ANNULAR p-CHANNEL MOSFET: SOLUTION KEY

QUESTION

A hydrogen-terminated diamond p-channel MOSFET is built with circular symmetry and has no mesa isolation. One contact is a disc of radius r₁. The other is a closed ring whose inner edge has radius r₂ > r₁. The gate covers the annulus r₁ < r < r₂ between them. Either contact may serve as the drain.

(a) Find the drain current for an arbitrary relation between channel charge and channel potential.
(b) Show that exchanging an inner drain for an outer drain leaves the current unchanged.
(c) Evaluate the current for a linear charge law, below and above pinch-off.
(d) Compare the result with a straight channel.
(e) Find the transit time at small drain voltage.
(f) Decide whether the transit time in saturation depends on the position of the drain.
(g) Evaluate the results for a model device.

PREMISES AND CONVENTIONS

All voltages are written so that they are positive in normal p-channel operation. V_SG is the source potential minus the gate potential. V_D is the source potential minus the drain potential, so V_D = |V_DS|. The hole quasi-Fermi potential in the channel, measured from the source, is Φ = −V. Hence V = 0 at the source and V = V_D at the drain. The current I is counted positive when it flows from source to drain inside the channel.

P1. The holes form a thin sheet at the diamond surface. The diamond beneath it and the gate insulator carry no current.

P2. Gradual channel: the hole charge per area, Q ≥ 0, is a function Q(V) of the local value of V.

P3. The sheet current density (current per length) is K = −μQ∇Φ = μQ∇V, with a constant hole mobility μ.

P4. The state is steady, and holes are neither generated nor recombined in the sheet. Therefore div K = 0.

P5. The contacts are equipotentials without series resistance. If the channel pinches off, the voltage in excess of pinch-off drops at the drain edge over zero length.

Two abbreviations are used:

λ = ln(r₂/r₁) > 0,
S = 2π/λ.

Role of the closed ring. Every path in the surface from the disc to the outer contact crosses the gated annulus. The sheet outside the outer contact touches that contact and no other terminal, so in the steady state the net current into it is zero. The source-to-drain current is therefore the current through the annulus, and no mesa is needed to define its width.

(a) CURRENT FOR AN ARBITRARY CHARGE LAW

Step 1. Define the function

ψ(V) = μ ∫₀^V Q(V′) dV′.

Its derivative is dψ/dV = μQ(V). The chain rule gives ∇ψ = μQ∇V, which by P3 is K. Thus K = ∇ψ.

Step 2. Insert this into div K = 0:

∇²ψ = 0 in r₁ < r < r₂.

The nonlinear transport problem has become Laplace's equation. The boundary values are ψ = 0 at the source edge and ψ = ψ_D at the drain edge, where

ψ_D = μ ∫₀^{V_D} Q dV.

An excess voltage drop at a pinched-off drain edge does not alter this boundary value, because Q = 0 throughout that drop and it adds nothing to the integral.

Step 3. Let r_S and r_D be the radii of the source and drain edges. Try

ψ(r) = ψ_D s, s = ln(r/r_S)/ln(r_D/r_S).

The product r dψ/dr = ψ_D/ln(r_D/r_S) does not depend on r. Hence (1/r) d(r dψ/dr)/dr = 0, which is Laplace's equation for a function of r. Both boundary values are met, since s = 0 at r_S and s = 1 at r_D.

Step 4. This is the one solution. The difference of two solutions satisfies Laplace's equation and vanishes on both circles, so by the maximum principle it vanishes everywhere between them. Circular symmetry of the flow is thus a result of the boundary conditions.

Step 5. Take the outer contact as drain: r_S = r₁, r_D = r₂. The current flows outward through a circle of circumference 2πr, so

I = 2πr dψ/dr = 2πψ_D/ln(r₂/r₁).

With the definition of ψ_D,

I = (2π/λ) μ ∫₀^{V_D} Q(V) dV. (1)

(b) INNER DRAIN

Now r_S = r₂ and r_D = r₁. The current from source to drain flows inward, which supplies a minus sign:

I = −2πr dψ/dr = −2πψ_D/ln(r₁/r₂) = 2πψ_D/ln(r₂/r₁).

This is (1) again. The quantity ψ_D contains the charge law and the source-referred voltages but no radius. Under P1 to P5 the currents for inner and outer drain are therefore equal at every V_D ≥ 0, provided that V_SG and V_D are measured from whichever contact is the source.

(c) LINEAR CHARGE LAW

Let C be the gate capacitance per area and V_T the threshold value of the gate potential minus the channel potential, taken as the same at all points. At a point with channel potential −V, the gate potential minus the channel potential is V − V_SG. Holes are present when this lies below V_T, and the linear law is

Q = C[V_T − (V − V_SG)] = C(U − V) for V < U,
Q = 0 for V ≥ U,

with the overdrive U = V_T + V_SG > 0.

For V_D ≤ U the integral in (1) is

∫₀^{V_D} C(U − V) dV = C(U V_D − V_D²/2).

For V_D > U the integrand vanishes above V = U, and the integral stays at CU²/2. Hence

I = S μC (U V_D − V_D²/2), 0 ≤ V_D ≤ U, (2)
I = S μC U²/2, V_D ≥ U. (3)

The two expressions agree at V_D = U.

(d) COMPARISON WITH A STRAIGHT CHANNEL

In a straight channel of length L and width W, with no current through its side edges, the same function ψ rises linearly from 0 to ψ_D. Then |K| = ψ_D/L and

I = (W/L) μ ∫₀^{V_D} Q dV.

Comparison with (1) gives the replacement rule

W/L → S = 2π/ln(r₂/r₁). (4)

Check in the narrow-ring limit. Put L = r₂ − r₁ and let L/r₁ → 0. Then ln(1 + L/r₁) approaches L/r₁, and S approaches 2πr₁/L, the ratio of circumference to length.

Error of the mean circumference. Using W = π(r₁ + r₂) with L = r₂ − r₁ would give

S_m = π(r₁ + r₂)/(r₂ − r₁).

Set x = (r₂ − r₁)/(r₂ + r₁), so that 0 < x < 1 and r₂/r₁ = (1 + x)/(1 − x). Then

λ = ln[(1 + x)/(1 − x)] = 2 ∫₀^x dt/(1 − t²) > 2x, (5)

because the integrand exceeds 1 for 0 < t < x. Since S = 2π/λ and S_m = π/x, it follows that S < S_m. The mean circumference overestimates the current.

(e) TRANSIT TIME AT SMALL DRAIN VOLTAGE

The mean hole speed is v = |K|/Q. The transit time τ is the time needed to cross the annulus at this local speed.

Step 1. Current continuity gives |K| = I/(2πr), hence v = I/(2πrQ). Therefore

τ = ∫ dr/v = (1/I) ∫ 2πrQ dr, integrated from r₁ to r₂. (6)

The transit time equals the total channel charge divided by the current.

Step 2. For V_D much smaller than U, replace Q by CU. Then ψ = μCUV, so V = V_D s. Its gradient has magnitude V_D/(λr), and

v = μV_D/(λr).

Step 3. Integrate:

τ₀ = ∫ λr/(μV_D) dr = (r₂² − r₁²) ln(r₂/r₁)/(2μV_D). (7)

The speed in Step 2 is the same for either direction of flow, so (7) holds for inner and outer drain.

Step 4. The replacement in Step 2 can be justified by bounds. Let 0 < V_D < U. The function ψ runs monotonically from 0 to ψ_D, so 0 ≤ V ≤ V_D in the channel and C(U − V_D) ≤ Q ≤ CU. Multiplication by the area π(r₂² − r₁²) bounds the total charge. Division by the current (2) gives

τ₀ (U − V_D)/(U − V_D/2) ≤ τ ≤ τ₀ U/(U − V_D/2). (8)

Both factors tend to 1 as V_D/U → 0, which proves that (7) is the small-voltage limit for both drain positions.

Step 5. A straight channel of length L = r₂ − r₁ has v = μV_D/L and transit time L²/(μV_D). The ratio of (7) to this time is

(r₁ + r₂)λ/[2(r₂ − r₁)] = λ/(2x) > 1

by (5). At the same length, mobility and small drain voltage, the ring has the longer transit time.

(f) TRANSIT TIME IN SATURATION

Let V_D ≥ U. Then ψ_D = μCU²/2. The relation ψ = sψ_D reads

UV − V²/2 = sU²/2, or (U − V)² = U²(1 − s).

The charge is Q = CU√(1 − s), with s counted from the source. From the definition of s, |dr| = λr ds. Insert Q, |dr| and the current (3) into (6):

τ_sat = [2λ²/(μU)] ∫₀¹ r(s)² √(1 − s) ds. (9)

The two drain positions differ in r(s):

outer drain: r(s) = r₁ exp(λs),
inner drain: r(s) = r₂ exp(−λs).

Let g(s) be r² for the inner drain minus r² for the outer drain. Because r₁ = r₂ exp(−λ),

g(s) = r₂²{exp(−2λs) − exp[−2λ(1 − s)]}.

This function is positive for s < 1/2 and satisfies g(1 − s) = −g(s). Folding the integral about s = 1/2 gives

∫₀¹ g(s)√(1 − s) ds = ∫₀^{1/2} g(s)[√(1 − s) − √s] ds > 0.

The inner drain therefore has the longer saturated transit time, although its current is the same. By (6) it also has the larger channel charge. The symmetry proved in (b) belongs to the current and does not extend to the stored charge at large V_D.

(g) NUMERICAL ILLUSTRATION

The device has r₁ = 10 µm and r₂ = 20 µm, and its gate insulator is 30 nm thick. The gate is held 4 V below the source. The following are assumed parameters of the model: relative permittivity of the insulator κ = 8, hole mobility μ = 100 cm²/(V s), and threshold V_T = 2 V. The results below are those of this model device.

Gate capacitance. The hole sheet is placed at the interface with the insulator, so the parallel-plate formula applies:

C = κε₀/t = 0.00236 F/m².

Overdrive.

U = V_T + V_SG = 6.00 V.

Shape factor.

λ = ln(r₂/r₁) = 0.693,
S = 2π/λ = 9.06.

The mean circumference would give S_m = 9.42, which is too large by 4.0 %.

Small drain voltage, V_D = 0.1 V. Since V_D < U, equation (2) applies:

I = 0.127 mA.

Equation (7) gives the transit time

τ₀ = 104 ns.

The bounds (8) place the model's transit time at this voltage between 103.1 ns and 104.8 ns, for either drain position.

Large drain voltage, V_D = 10 V. Since V_D > U, equation (3) applies:

I = 3.85 mA, for inner and outer drain alike.

Equation (9) gives

outer drain: τ_sat = 1.99 ns,
inner drain: τ_sat = 2.61 ns.

The ratio of the two times is 1.31. It is also the ratio of the two channel charges, because the currents are equal.

The transit time τ is plotted against V_D for both drain positions, together with the small-voltage limit (7), at fixed r₁ = 10 µm, r₂ = 20 µm, μ = 100 cm²/(V s) and U = 6.00 V. Toward small V_D the three curves draw together. As V_D rises, the inner drain becomes the slower one, and from V_D = U onward both transit times stay constant while (7) continues to fall.

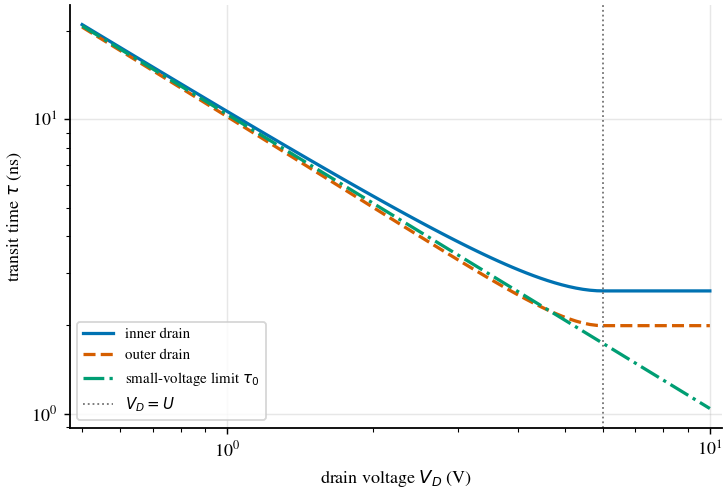

FINAL RESULT

Under P1 to P5, the annular gate replaces W/L by 2π/ln(r₂/r₁) for both drain positions and all V_D ≥ 0. With the linear charge law, the transit time for V_D/U → 0 is (r₂² − r₁²) ln(r₂/r₁)/(2μ|V_DS|).